# Voltage division in a stacked off-state switch: the floating-gate assumption

**1. On the result and its conventions.** A stack consists of $N\ge 2$ equal transistors in series, all in the off state. Its nodes are numbered from $0$, which is grounded, to $N$, which is driven, and device $n$ lies between nodes $n-1$ and $n$. Each internal node has a capacitance $C_p>0$ to ground. All elements are lumped and linear. Voltages are phasors with the time factor $e^{j\omega t}$, so a modulus is a peak amplitude and a negative argument is a lag. The end voltages are $V_0=0$ and $V_N=V$, with $V$ real and positive. The voltage across device $n$ is $D_n=V_n-V_{n-1}$.

If each device is a two-terminal capacitance $C_{\rm off}$, the current law at an internal node reads $j\omega C_{\rm off}D_{n+1}=j\omega C_{\rm off}D_n+j\omega C_pV_n$, or

$$V_{n+1}-2V_n+V_{n-1}=rV_n,\qquad r=\frac{C_p}{C_{\rm off}}.\tag{1}$$

The sequences $e^{\pm na}$ satisfy this if $2\cosh a=2+r$. The combination that meets both end conditions is

$$V_n=V\,\frac{\sinh na}{\sinh Na},\qquad 4\sinh^2\frac a2=r,\qquad a>0.\tag{2}$$

**2. On "the top device takes more".** Equation (1) says that $D_{n+1}-D_n=rV_n>0$, so the device voltages grow towards the driven end. The share of the top device, $s_N=D_N/V$, follows from (2):

$$s_N=1-\frac{\sinh (N-1)a}{\sinh Na}=(1-e^{-a})\,\frac{1+e^{-(2N-1)a}}{1-e^{-2Na}}.\tag{3}$$

The last fraction exceeds 1 for every finite $N$ and falls to 1 as $N$ grows. Let $V_{\max}$ be the largest drain–source amplitude permitted for one device. The stack can then carry $V_{\max}/s_N$, which rises with $N$ towards the ceiling $V_{\max}/(1-e^{-a})$ without reaching it. The factor $j\omega$ has cancelled from (1), so none of these quantities depends on frequency.

**3. On "two-terminal": where the assumption enters.** Equation (1) uses the premise that the current entering a device at one end leaves it at the other. To see what this asks of a transistor, give the device its third terminal. Call its upper terminal the drain and its lower terminal the source. Model it by a capacitance $C_{ds}>0$ between these two and by equal capacitances $C_g$ from the gate to each of them. Each gate is also connected, through its own resistor $R_g$, to a bias supply that is a ground at the signal frequency. The bias is taken to hold the device off over the whole cycle. Being constant, it does not appear in the phasor equations.

With $U_n$ the gate voltage of device $n$, the current law at the gate is

$$j\omega C_g(V_n-U_n)+j\omega C_g(V_{n-1}-U_n)=\frac{U_n}{R_g},$$

which gives

$$U_n=\frac{V_n+V_{n-1}}{2(1-j\gamma)},\qquad \gamma=\frac{1}{2\omega R_gC_g}.\tag{4}$$

At $\gamma=0$ the gate floats midway between drain and source, and no current leaves through it. The two gate capacitances are then in series, and the device is the two-terminal capacitance

$$C_{\rm off}=C_{ds}+\tfrac12C_g.\tag{5}$$

The assumption behind (1) is therefore $\gamma=0$. It is dropped from here on, all other premises are kept, and (5) remains the definition of $C_{\rm off}$.

**4. On what the resistor has to be compared with.** The resistor current is driven by the voltage between gate and ground, whereas the current along the chain is driven by the voltage across one device. With the floating-gate voltages, $U_N=V(1-s_N/2)$ and $D_N=Vs_N$, so the two amplitudes at the top device are in the ratio

$$\ell=\frac{U_N/R_g}{\omega C_{\rm off}D_N}=\frac{1}{\omega R_gC_{\rm off}}\left(\frac1{s_N}-\frac12\right).\tag{6}$$

For equal division the bracket is $N-\tfrac12$. Since $s_N$ falls with $N$, the same resistor diverts a larger fraction of the current in a taller stack.

**5. On removing the gates from the equations.** By (4), the drain–gate voltage of device $n$ is

$$W_n=V_n-U_n=\frac{D_n/2-j\gamma V_n}{1-j\gamma}.\tag{7}$$

The current from node $n$ into this device is $j\omega C_{ds}D_n+j\omega C_gW_n$. Collecting terms puts it in the form $Y_sD_n+Y_gV_n$, with

$$Y_s=j\omega\left[C_{ds}+\frac{C_g}{2(1-j\gamma)}\right],\qquad Y_g=\frac{1}{2R_g(1-j\gamma)}.$$

The device is symmetric, so the current into it from node $n-1$ is $-Y_sD_n+Y_gV_{n-1}$. Device and resistor together thus act as a series admittance $Y_s$ with an admittance $Y_g$ to ground at each end. Every internal node touches two devices and receives $2Y_g$. The admittances at nodes $0$ and $N$ do not affect the division, because the voltages there are imposed.

The current law at an internal node becomes $Y_s(D_{n+1}-D_n)=(j\omega C_p+2Y_g)V_n$. This is (1) with $r$ replaced by the complex number

$$\rho=\frac{j\omega C_p+2Y_g}{Y_s}=\frac{r-j\gamma(r+4\kappa)}{1-j\gamma(1-\kappa)},\qquad \kappa=\frac{C_g}{2C_{\rm off}}.$$

Here $\kappa$, which lies between 0 and 1, is the part of $C_{\rm off}$ that passes through the gate. Separating $r$ gives

$$\rho=r-\frac{j\eta}{1-j\gamma(1-\kappa)},\qquad \eta=\kappa\gamma(4+r)=\frac{1+r/4}{\omega R_gC_{\rm off}}.\tag{8}$$

The real and imaginary parts of $\rho=x+jy$ are

$$x=r+\frac{\eta\gamma(1-\kappa)}{1+\gamma^2(1-\kappa)^2},\qquad y=-\frac{\eta}{1+\gamma^2(1-\kappa)^2},\tag{9}$$

so $x>r$ and $y<0$ for every finite positive $R_g$. As $R_g\to\infty$, $\rho$ returns to $r$. As $R_g\to0$ it tends to $(C_p+2C_g)/C_{ds}$, the ratio for grounded gates, in which both gate capacitances load the nodes and $C_{ds}$ forms the chain.

**6. On what survives of the sinh law.** The solution of (1) did not require a real coefficient. Hence

$$V_n=V\,\frac{\sinh nb}{\sinh Nb},\qquad 4\sinh^2\frac b2=\rho,\qquad \operatorname{Re}b>0.\tag{10}$$

A purely imaginary $b$ would put $\rho$ in the real interval from $-4$ to $0$, which $x>0$ excludes. The root with $\operatorname{Re}b>0$ therefore exists, and $\sinh Nb\ne0$. Equation (3) holds with $b$ in place of $a$, and its value is written $s_N(\rho)$ below. The division now depends on frequency, through the product $\omega R_g$.

**7. On whether the top device is still the most stressed.** The argument of comment 2 compared real numbers and has to be replaced. The recurrence $D_{n+1}=D_n+\rho V_n$ and the definition $V_n=V_{n-1}+D_n$ give, for $n\ge2$ and with a star for the complex conjugate,

$$V_nD_n^*=|D_n|^2+V_{n-1}D_{n-1}^*+\rho^*|V_{n-1}|^2.$$

Apply this repeatedly down to $V_1D_1^*=|D_1|^2$, and insert the result in $|D_{n+1}|^2=|D_n|^2+2\operatorname{Re}(\rho V_nD_n^*)+|\rho V_n|^2$. One finds

$$|D_{n+1}|^2-|D_n|^2=2x\sum_{m=1}^{n}|D_m|^2+|\rho|^2\left(|V_n|^2+2\sum_{m=1}^{n-1}|V_m|^2\right).$$

The right side is positive. The amplitudes still grow towards the driven end, and the stack can carry $V_{\max}/|s_N(\rho)|$.

**8. On the sign of the change.** By the recurrence, $\sinh nb/\sinh b$ is a polynomial in $\rho$ of degree $n-1$ with leading coefficient 1. The share $s_N$ is thus a ratio of two such polynomials, both of degree $N-1$. The denominator, $\sinh Nb/\sinh b$, vanishes at $b=jk\pi/N$. The numerator is

$$\frac{\sinh Nb-\sinh(N-1)b}{\sinh b}=\frac{\cosh(N-\frac12)b}{\cosh\frac12b},$$

and it vanishes at $b=j(2k-1)\pi/(2N-1)$. In both cases $k=1,\dots,N-1$ supplies all the zeros, so

$$s_N(\rho)=\prod_{k=1}^{N-1}\frac{\rho+\mu_k}{\rho+\lambda_k},\qquad \mu_k=4\sin^2\frac{(2k-1)\pi}{4N-2},\qquad \lambda_k=4\sin^2\frac{k\pi}{2N}.\tag{11}$$

For $k<N$ the first angle is smaller than the second, and both lie below $\pi/2$, so $0<\mu_k<\lambda_k$. Each factor then obeys

$$\frac{(x+\mu_k)^2+y^2}{(x+\lambda_k)^2+y^2}>\left(\frac{x+\mu_k}{x+\lambda_k}\right)^2>\left(\frac{r+\mu_k}{r+\lambda_k}\right)^2,$$

because adding the same positive amount to the numerator and denominator of a positive fraction below 1 raises it. Multiplying the factors gives

$$|s_N(\rho)|>s_N(r)>1-e^{-a}.\tag{12}$$

In this model a finite gate resistor raises the amplitude across the top device at every frequency and for every $N\ge2$. The floating-gate ceiling $V_{\max}/(1-e^{-a})$ remains an upper bound on the stack voltage.

**9. On the first correction.** Write $\sigma=s_N(r)$ for the floating-gate share. The logarithm of (11), expanded about $\rho=r$, is

$$\ln\frac{s_N(\rho)}{\sigma}=L_1(\rho-r)-\tfrac12L_2(\rho-r)^2+\dots,$$

$$L_p=\sum_{k=1}^{N-1}\left[\frac1{(r+\mu_k)^p}-\frac1{(r+\lambda_k)^p}\right],\qquad p=1,2.$$

Both coefficients are positive, since $\mu_k<\lambda_k$. At fixed capacitances $\eta$ is proportional to $\gamma$, and (8) gives $\rho-r=-j\eta+\eta\gamma(1-\kappa)+O(\gamma^3)$ and $(\rho-r)^2=-\eta^2+O(\gamma^3)$. The imaginary part of the logarithm is the phase of the top device's voltage:

$$\arg s_N(\rho)=-L_1\eta+O(\gamma^3).\tag{13}$$

The real part gives the relative change of its amplitude, $\Delta=|s_N(\rho)|/\sigma-1$:

$$\Delta=\Delta^{(2)}+O(\gamma^4),\qquad \Delta^{(2)}=L_1\eta\gamma(1-\kappa)+\tfrac12L_2\eta^2.\tag{14}$$

The orders of the remainders follow from a symmetry. Reversing the sign of $\gamma$ turns $\rho$ into its conjugate, and $s_N$ has real coefficients, so the amplitude is even in $\gamma$ and the phase is odd.

The first-order effect of the resistors is thus a lag. Their current is in quadrature with the capacitive currents, and a small phasor added at right angles changes a modulus in second order. The first correction to the voltage rating is (14), which scales as $(\omega R_g)^{-2}$. Its first term comes from the real part of $\rho-r$, which acts as added capacitance to ground. Its second term comes from the imaginary part.

The series in $\rho-r$ converges while $|\rho-r|<r+\mu_1$, the distance to the nearest zero of $s_N$. Since $|\rho-r|\le\eta$ by (8), the premises of (13) and (14) are $\gamma\ll1$ and

$$q=\frac{\eta}{r+\mu_1}\ll1.\tag{15}$$

**10. On the voltage between drain and gate.** A floating gate divides the voltage of its device equally, so that $W_N=\sigma V/2$. With the resistor, (7) gives $2W_N/V=(s_N-2j\gamma)/(1-j\gamma)$, and therefore

$$\left|\frac{2W_N}{V}\right|^2=\frac{|s_N|^2-4\gamma\operatorname{Im}s_N+4\gamma^2}{1+\gamma^2}.\tag{16}$$

Define the relative change $\Delta_g=2|W_N|/(\sigma V)-1$. To the order needed, $|s_N|^2=\sigma^2(1+2\Delta^{(2)})$ and $\operatorname{Im}s_N=-\sigma L_1\eta$. Inserting these in (16) and taking the square root gives the leading term

$$\Delta_g^{(2)}=\Delta^{(2)}+\frac{2L_1\eta\gamma}{\sigma}+\left(\frac{2}{\sigma^2}-\frac12\right)\gamma^2.\tag{17}$$

Both added terms are positive, since $\sigma<1$. At this order the drain–gate amplitude of the top device rises by a larger fraction than its drain–source amplitude. If the permitted voltage is set between drain and gate, (17) replaces (14) as the correction for that device.

**11. On the saturation voltage.** Since $\operatorname{Re}b>0$, the share tends to $1-e^{-b}$ as $N\to\infty$. The relation $\rho=e^b-2+e^{-b}$ gives $(1-e^{-b})^2=\rho e^{-b}$, so the stack voltage tends to

$$V_\infty=\frac{V_{\max}}{|1-e^{-b}|}=V_{\max}\,|\rho|^{-1/2}\,e^{\operatorname{Re}b/2}.\tag{18}$$

Let $r$ and $\gamma$ tend to zero at a fixed ratio. Then $\rho\simeq r-j\eta$, the exponential tends to 1, and $\eta/r\to1/(\omega R_gC_p)$. The ratio of (18) to the floating-gate ceiling tends to

$$\left[1+\frac1{(\omega R_gC_p)^2}\right]^{-1/4}.\tag{19}$$

For a long stack the resistor must therefore be large compared with $1/(\omega C_p)$ if the ceiling is to be kept. This agrees with (15), because $\mu_1\to0$ as $N\to\infty$ and $q$ becomes $\eta/r$.

The approach to the limit changes as well. By (3), the ratio $s_N/(1-e^{-b})$ at large $N$ is $1+(1+e^b)e^{-2Nb}$ to leading order. For complex $b$ the added term rotates as $N$ grows, so the modulus of the ratio can fall below 1. A finite stack can then carry more than $V_\infty$, while staying below the bound that (12) sets.

**12. On the size in a 4-high GaAs pHEMT stack.** For $N=4$, (11) multiplies out to

$$s_4(\rho)=\frac{\rho^3+5\rho^2+6\rho+1}{\rho^3+6\rho^2+10\rho+4}.\tag{20}$$

Represent each pseudomorphic high-electron-mobility transistor (pHEMT) by the assumed values $C_{ds}$ = 80 fF and $C_g$ = 240 fF, with an assumed gate resistor $R_g$ = 10 kΩ. Then $C_{\rm off}$ = 200 fF and $\kappa$ = 0.60.

For $C_p$, treat each internal node as an isolated thin conducting disc, of assumed radius $R_d$ = 30 µm, on an insulating GaAs half-space with a remote ground. In vacuum such a disc has the capacitance $8\varepsilon_0R_d$. Its field has no normal component in the plane outside the disc, so the same potential holds when one half-space is filled with a dielectric, and the charge on that face is multiplied by $\varepsilon_r$. Hence

$$C_p=4\varepsilon_0(1+\varepsilon_r)R_d.$$

Take for $\varepsilon_r$ the static dielectric constant of GaAs, 12.87 (compiled value, Rakita 2019). This gives $C_p$ = 14.7 fF, $r$ = 0.0737 and $a$ = 0.271. All the numbers that follow rest on the assumed parameters and belong to this model.

With floating gates the top device takes $\sigma$ = 0.308 of the stack voltage, against $1/4$ for equal division. The expansion coefficients are $L_1$ = 2.31 and $L_2$ = 11.4, and $\mu_1$ = 0.198. At a signal frequency $\omega/2\pi$ of 1 GHz, the parameters are $\gamma$ = 0.0332, $\eta$ = 0.0810 and $q$ = 0.298. Equations (2) and (10) give the following division.

| Device $n$ | $D_n/V$, floating gates | $\lvert D_n\rvert/V$, with $R_g$ | Phase of $D_n$, with $R_g$ (degrees) |
|---|---|---|---|
| 1 | 0.210 | 0.207 | 10.6 |
| 2 | 0.225 | 0.224 | 6.2 |
| 3 | 0.257 | 0.259 | -1.2 |
| 4 | 0.308 | 0.320 | -10.2 |

The resistors lower the amplitudes of the two bottom devices and raise those of the two top ones. The amplitudes add up to 1.010 $V$, which exceeds $V$ because the four phasors that sum to $V$ are no longer parallel.

By (6), the top resistor draws 22 % as much current as flows along the chain there. The first-order phase (13) is -10.7 degrees. The amplitude correction (14) is 3.99 %, of which 3.74 percentage points come from the term in $L_2$. The full expression (20) gives $\Delta$ = 3.85 %.

The stack voltage thus falls from $4V_{\max}$ for equal division to 3.246 $V_{\max}$ through $C_p$, and further to 3.125 $V_{\max}$ through the resistors. The second loss is less than a fifth of the first. The drain–gate amplitude of the top device rises by 9.67 %, more than twice the relative rise of its drain–source amplitude.

**13. On frequency and on the choice of resistor.** The next table sets the leading terms (14) and (17) beside the full values from (20) and (16), for the same model.

| Frequency (GHz) | $q$ | $\Delta^{(2)}$ (%) | $\Delta$ (%) | $\Delta_g^{(2)}$ (%) | $\Delta_g$ (%) |
|---|---|---|---|---|---|
| 0.5 | 0.596 | 16.0 | 14.0 | 41.1 | 33.4 |
| 1 | 0.298 | 3.99 | 3.85 | 10.3 | 9.67 |
| 2 | 0.149 | 0.998 | 0.989 | 2.57 | 2.53 |
| 5 | 0.0596 | 0.160 | 0.159 | 0.411 | 0.410 |

The term $\Delta^{(2)}$ exceeds the full value in each row, by a fraction that shrinks as $q$ decreases. The resistors add as much to the top share as $C_p$ does when $|s_4(\rho)|-\sigma=\sigma-\tfrac14$. Solving this condition with (20) gives a frequency of 0.420 GHz.

Since $R_g$ enters through $\omega R_g$, raising the resistance has the same effect on the division as raising the frequency. To bring $\Delta$ down to 1 % at 1 GHz, the scaling of (14) calls for $R_g$ = 20.0 kΩ, and the full expression calls for 19.9 kΩ.

**14. On the ceiling for the same devices.** Return to $R_g$ = 10 kΩ at 1 GHz. There $|\rho-r|/r$ = 1.10, which exceeds 1, so the series of comment 9 does not converge for the infinite stack and the closed form (18) has to be used. With floating gates the ceiling is 4.22 $V_{\max}$. With the resistors the limit is $V_\infty$ = 3.51 $V_{\max}$. An 8-high stack carries 3.53 $V_{\max}$, which lies between the two and shows the overshoot allowed by comment 11. The resistors lower the saturation voltage by 16.9 %, more than four times the 3.71 % by which they lower the voltage of the 4-high stack.

The number of devices $N$, drawn as continuous although only whole values describe a stack, is varied in the plot of the stack voltage $V_{\max}/|s_N|$, with the capacitances of comment 12 and either floating gates or $R_g$ = 10 kΩ at 2, 1 and 0.5 GHz. With floating gates the voltage rises steadily towards its ceiling, whereas with the resistors it levels off sooner and lower as the frequency falls. At 1 GHz it passes slightly above $V_\infty$ before settling, and at 0.5 GHz the overshoot is more pronounced.

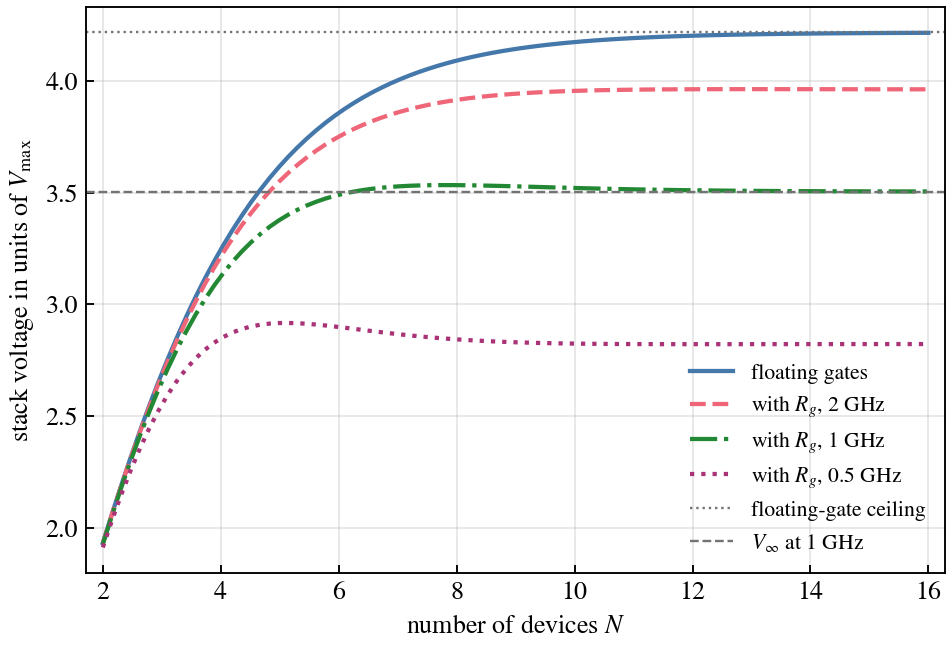

